# Why +1.50 % and −0.88 % strain give the same phase step

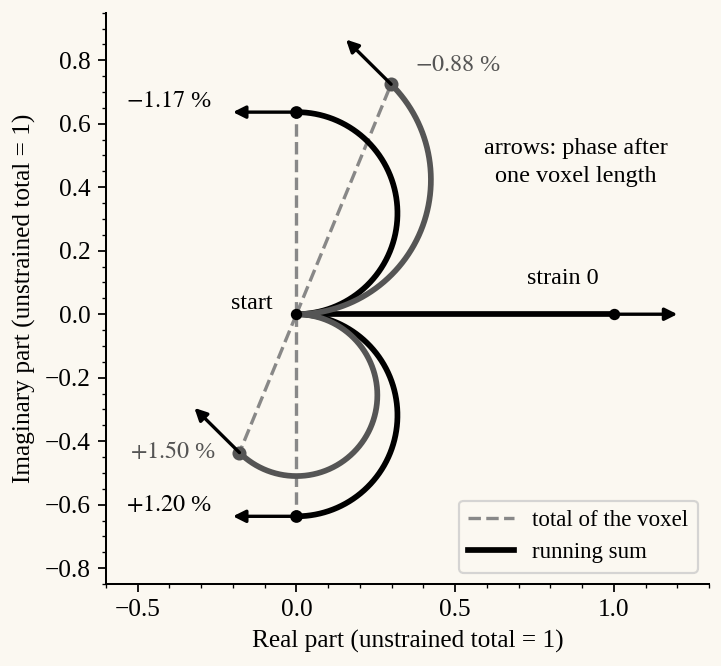

You read the two slanted dashed lines as proof that the phase separates +1.50 % from −0.88 %, since they point in opposite directions. They do, but unwrapping doesn't use the direction of one dashed line. It uses the change of direction from one voxel to the next, and the arrows give that.

Each solid curve adds up the scattering contributions across one 10 nm voxel of uniformly strained gold, 111 reflection, in a kinematic model. Its tangent is the local phase. All curves leave "start" pointing right, so the arrow at the end shows how far the phase has turned over one voxel length. The next voxel repeats the same curve, rotated by that turn.

Try it with the two grey curves:

| Strain | This total | Turn along the curve | Next total |
|---|---:|---:|---:|
| +1.50 % | −112° | −225° | −337° = 23° |
| −0.88 % | 68° | +135° | 203° |

The totals are opposite again. Both have advanced by 135° modulo 360°, which is why the grey arrows are parallel. The 180° between the two rows is a constant offset, and it comes from setting the phase to zero at the voxel's edge. Set it to zero at the centre, and both dashed lines would point right.

The curves themselves do turn differently: 225° clockwise against 135° anticlockwise, one full turn apart. A full turn means a displacement change of one plane spacing, about 0.237 nm, which the reflection can't register. Standard unwrapping picks the smaller turn, so a real tension of 1.50 % is reported as a compression of 0.88 %.

**Can't the lengths of the dashed lines decide?** For the grey pair they differ, about 0.47 against 0.78. But you would need to know the voxel's unstrained amplitude independently; a partly filled voxel is also weaker. And for the black pair, +1.20 % and −1.17 %, even that fails: the lengths are equal and the arrows are parallel. These are the half-turn cases, where the unwrapping limit lies. Their magnitudes differ slightly because strain is defined relative to the unstrained spacing, while the phase turns per length of deformed crystal.

**One caution before you apply this to your data.** The figure holds for voxels averaged from finer data. If the detector window itself sets the voxel size, a long region strained beyond the limit has its local Bragg peak outside the window. It then fades from the image instead of showing a clear false strain.

So compare arrows to find which strains are confused, and dashed lengths to see how much signal survives the averaging.